# Few-electron retention jitter in a gain cell

## Statement

A storage node of capacitance $C$ fails when its signal voltage has dropped by $\Delta V$. Let $q>0$ be the elementary charge, and let

$$N=\left\lceil \frac{C\,\Delta V}{q}\right\rceil$$

be the smallest whole number of electrons whose loss brings the signal down by at least $\Delta V$. If the electrons leave one at a time in a one-way Poisson process of constant rate $\lambda=I/q$, where $I>0$ is the magnitude of the mean leakage current, the retention time $T$ has the gamma density

$$f(t)=\frac{\lambda^N t^{N-1}}{(N-1)!}\,e^{-\lambda t},\qquad t>0 .$$

Its mean, standard deviation and relative jitter are

$$\bar T=\frac{Nq}{I},\qquad \sigma_T=\frac{\sqrt N\,q}{I},\qquad \frac{\sigma_T}{\bar T}=\frac{1}{\sqrt N}.$$

The jitter remains when every write leaves exactly the same charge on the node. The current sets the time scale and cancels from the relative jitter.

## Premises and conventions

1. **Node.** The storage node of a two-transistor (2T) gain cell is a linear capacitor $C$, and all other electrodes stay at fixed potentials during retention. The written state consists of excess electrons. Each departing electron raises the node potential by $q/C$, and this rise is counted as a positive loss of signal. For a stored high level the same count applies to electrons that enter the node, each of which lowers the potential by $q/C$.

2. **Write.** Retention starts at $t=0$, and $K(t)$ is the number of electrons lost since then, so $K(0)=0$. Identical writes leave the same charge on the node and the same leakage rate.

3. **Leakage.** In a short interval $h$ one electron leaves with probability $\lambda h+o(h)$, and two or more leave with probability $o(h)$. These probabilities do not depend on the time or on earlier events. No electron returns.

4. **Failure.** The cell fails at the first moment at which the loss $qK/C$ reaches or exceeds $\Delta V>0$. The threshold $\Delta V$ is the same in every retention period.

Since $K$ is a whole number, the condition $qK/C\ge\Delta V$ means $K\ge N$ with the $N$ defined above. The retention time is therefore the time of the $N$-th departure.

## Proof

### Step 1: the number of lost electrons

Let $p_k(t)$ be the probability that $K(t)=k$, with $p_{-1}=0$. At time $t+h$ the count is $k$ if it was $k$ and no electron left, or if it was $k-1$ and one electron left. All other routes have probability $o(h)$. Hence

$$p_k(t+h)=(1-\lambda h)\,p_k(t)+\lambda h\,p_{k-1}(t)+o(h).$$

Subtracting $p_k(t)$, dividing by $h$ and letting $h\to0$ gives

$$\frac{dp_k}{dt}=\lambda\,(p_{k-1}-p_k),\qquad p_k(0)=\begin{cases}1,&k=0\\0,&k\ge1.\end{cases}$$

The same relation written from $t-h$ to $t$ gives the same derivative from the left.

Set $p_k=e^{-\lambda t}g_k$. The equations become $g_0'=0$ and $g_k'=\lambda g_{k-1}$ for $k\ge1$, with $g_0(0)=1$ and $g_k(0)=0$ for $k\ge1$. Thus $g_0=1$. If $g_{k-1}=(\lambda t)^{k-1}/(k-1)!$, integration from $0$ to $t$ gives $g_k=(\lambda t)^k/k!$. By induction,

$$p_k(t)=\frac{(\lambda t)^k}{k!}\,e^{-\lambda t}.$$

The mean count follows by cancelling $k$ against $k!$:

$$\sum_{k\ge0}k\,p_k=\lambda t\,e^{-\lambda t}\sum_{k\ge1}\frac{(\lambda t)^{k-1}}{(k-1)!}=\lambda t .$$

The mean charge lost in time $t$ is $q\lambda t$. The mean current is therefore $I=q\lambda$, which fixes $\lambda=I/q$.

### Step 2: from the count to the retention time

Because no electron returns, $K(t)$ never decreases. The cell is still valid at time $t$ if and only if at most $N-1$ electrons have left by then:

$$S(t)=P(T>t)=P\bigl(K(t)\le N-1\bigr)=\sum_{k=0}^{N-1}p_k(t).$$

Differentiate this finite sum with the equation of Step 1. Neighbouring terms cancel:

$$\frac{dS}{dt}=\lambda\sum_{k=0}^{N-1}(p_{k-1}-p_k)=-\lambda\,p_{N-1}(t).$$

The density of $T$ is $f=-dS/dt$, so

$$f(t)=\lambda\,p_{N-1}(t)=\frac{\lambda^N t^{N-1}}{(N-1)!}\,e^{-\lambda t}.$$

This is the gamma density with shape $N$ and rate $\lambda$. It also has a direct reading: failure occurs when $N-1$ electrons have already left and the next one goes. Since $S(0)=1$ and $S(t)\to0$ as $t\to\infty$, the density integrates to one, and the cell fails after a finite time with probability one.

### Step 3: mean and standard deviation

For a whole number $m\ge0$ substitute $x=\lambda t$ and use $\int_0^\infty x^a e^{-x}\,dx=a!$ for whole $a\ge0$:

$$\overline{T^m}=\int_0^\infty t^m f(t)\,dt=\frac{1}{\lambda^m (N-1)!}\int_0^\infty x^{N+m-1}e^{-x}\,dx=\frac{(N+m-1)!}{\lambda^m (N-1)!}.$$

The cases $m=1$ and $m=2$ are

$$\bar T=\frac N\lambda,\qquad \overline{T^2}=\frac{N(N+1)}{\lambda^2}.$$

The variance is

$$\sigma_T^2=\overline{T^2}-\bar T^{\,2}=\frac{N(N+1)-N^2}{\lambda^2}=\frac{N}{\lambda^2}.$$

With $\lambda=I/q$ this gives $\bar T=Nq/I$ and $\sigma_T=\sqrt N\,q/I$. Their ratio is $1/\sqrt N$.

### Step 4: repeated identical writes

Each identical write resets the count to $K=0$ and restores the same $\lambda$ and $N$. Steps 1 to 3 then apply to every retention period with the same parameters. Each period has the variance $N/\lambda^2>0$, although nothing in the written state differs from one period to the next. The spread comes from the departure times of the electrons. This completes the proof. $\square$

## Consequences

### Dependence on capacitance and voltage

The definition of $N$ gives $C\Delta V/q\le N<C\Delta V/q+1$. Therefore

$$\frac{C\,\Delta V}{I}\le\bar T<\frac{C\,\Delta V}{I}+\frac qI,\qquad \frac{\sigma_T}{\bar T}\le\sqrt{\frac{q}{C\,\Delta V}} .$$

The mean retention time exceeds the continuous-charge value $C\Delta V/I$ by less than one mean waiting time $q/I$. The second relation is an equality when $C\Delta V/q$ is a whole number.

A lower leakage current lengthens $\bar T$ and $\sigma_T$ by the same factor. At a given $q$, the relative jitter is thus reduced through $C\Delta V$ and not through $I$. To keep it at or below a chosen value $\varepsilon$, the node needs $N\ge1/\varepsilon^2$.

Nodes that fail after $N=$ 10, 40 and 160 lost electrons are compared in the plot of the gamma density, with time measured in units of each node's own mean $\bar T$. The density narrows around the mean as $N$ grows, and each fourfold increase of $N$ halves the relative jitter.

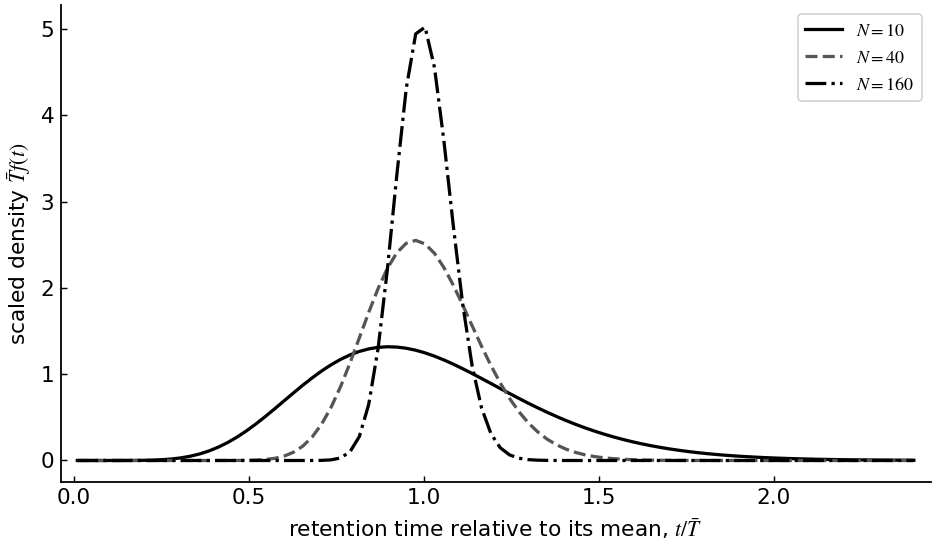

### The same jitter seen as voltage noise

At a fixed time $t$ the signal loss is $U=qK(t)/C$. The Poisson probabilities give

$$\sum_{k\ge0}k(k-1)p_k=(\lambda t)^2,$$

so the variance of $K$ is $(\lambda t)^2+\lambda t-(\lambda t)^2=\lambda t$. At $t=\bar T=N/\lambda$ the standard deviation of the loss is

$$\sigma_U=\sqrt N\,\frac qC .$$

The mean loss grows at the rate $I/C$. Dividing $\sigma_U$ by this slope gives $\sqrt N\,q/I=\sigma_T$. The voltage spread at the mean failure time and the spread of the failure times thus express the same counting noise.

### Writes that are not identical

Let the written charge vary, so that the number of electrons to failure is a random whole number $M\ge1$ with mean $\bar M$ and variance $\sigma_M^2$. Let the rate $\lambda$ be the same for all $M$, and let the departures be independent of the write. For a given $M$, Step 3 supplies the first two moments. Averaging them over $M$ yields

$$\bar T=\frac{\bar M}{\lambda},\qquad \overline{T^2}=\frac{\overline{M^2}+\bar M}{\lambda^2},\qquad \sigma_T^2=\frac{\bar M+\sigma_M^2}{\lambda^2}.$$

The term $\sigma_M^2$ belongs to the write and the term $\bar M$ to the leakage. Identical writes remove the first term and leave the second, in agreement with Step 4.

### What the one-way premise contributes

Replace the last part of premise 3 by a return process: electrons come back in independent events at a constant rate $\mu$, with $0<\mu<\lambda$. The count may then also fall below its initial value. The net mean current is $I=q(\lambda-\mu)$, and failure is still the first arrival at $K=N$.

The count changes by one at a time, so it passes the levels $1,2,\dots,N$ for the first time in this order. $T$ is the sum of $N$ independent times $\tau$, each needed to rise by one level. Let $\varphi(s)$ be the mean of $e^{-s\tau}$ for $s>0$.

The first event of either kind comes after an exponential waiting time of rate $\lambda+\mu$. With probability $\lambda/(\lambda+\mu)$ it completes the rise. Otherwise the count is one level lower, and two further independent rises are needed. Hence

$$(\lambda+\mu+s)\,\varphi=\lambda+\mu\,\varphi^2 .$$

The two roots of this quadratic have the product $\lambda/\mu>1$, so at most one of them can satisfy $\varphi\le1$, as required. It is the smaller root:

$$\varphi(s)=\frac{\lambda+\mu+s-\sqrt{(\lambda+\mu+s)^2-4\lambda\mu}}{2\mu}.$$

At $s=0$ the square root equals $\lambda-\mu>0$. Thus $\varphi(0)=1$, and $\varphi$ can be differentiated there. Its derivatives give $\varphi'(0)=-\bar\tau$ and $\varphi''(0)=\overline{\tau^2}$. Differentiating the quadratic once and twice at $s=0$ yields

$$1-(\lambda+\mu)\bar\tau=-2\mu\bar\tau,\qquad -2\bar\tau+(\lambda+\mu)\overline{\tau^2}=2\mu\bigl(\bar\tau^{\,2}+\overline{\tau^2}\bigr).$$

The solutions are

$$\bar\tau=\frac1{\lambda-\mu},\qquad \overline{\tau^2}-\bar\tau^{\,2}=\frac{\lambda+\mu}{(\lambda-\mu)^3}.$$

Means and variances of the $N$ independent rises add, so

$$\bar T=\frac{N}{\lambda-\mu}=\frac{Nq}{I},\qquad \frac{\sigma_T}{\bar T}=\frac1{\sqrt N}\sqrt{\frac{\lambda+\mu}{\lambda-\mu}} .$$

At the same net current the mean is unchanged, while the jitter exceeds $1/\sqrt N$ for every $\mu>0$. The value $1/\sqrt N$ therefore rests on one-way leakage, and a small net current made of two opposing flows has a larger jitter.

### Failure before a refresh

Let the cell be refreshed after the time $r\bar T$ with $0<r<1$. The mean number of electrons lost by then is $\lambda r\bar T=rN$. By Step 2 the probability of failure before the refresh is

$$P(T\le r\bar T)=\sum_{k=N}^{\infty}\frac{(rN)^k}{k!}\,e^{-rN}.$$

It depends on $N$ and $r$ alone.

## Numerical illustration

Consider a model silicon 2T node with $C=$ 1 fF and an allowed loss $\Delta V=$ 0.2 V. The leakage is one-way and has an assumed constant mean current $I=$ 10⁻¹³ A. The resulting times belong to this model.

**Electrons to failure.** The ratio $C\Delta V/q$ is 1248.30, so the failing event is departure number $N=$ 1249. Each departure changes the node voltage by $q/C=$ 0.160 mV.

**Retention time.** The mean waiting time between departures is $q/I=$ 0.00160 ms. The results are

| Quantity | Formula | Value |
|---|---|---|
| Mean retention time | $Nq/I$ | 2.001 ms |
| Standard deviation | $\sqrt N\,q/I$ | 0.0566 ms |
| Relative jitter | $1/\sqrt N$ | 2.83 % |
| Voltage spread at $t=\bar T$ | $\sqrt N\,q/C$ | 5.66 mV |

**Refresh.** For a refresh interval of 0.9 times the mean retention time, the Poisson sum gives a failure probability of 1.31 × 10⁻⁴ per retention period. This probability applies to identical writes of one and the same cell. A different constant current would change both times in the table in proportion to $1/I$, and would leave the relative jitter, the voltage spread and this probability unchanged.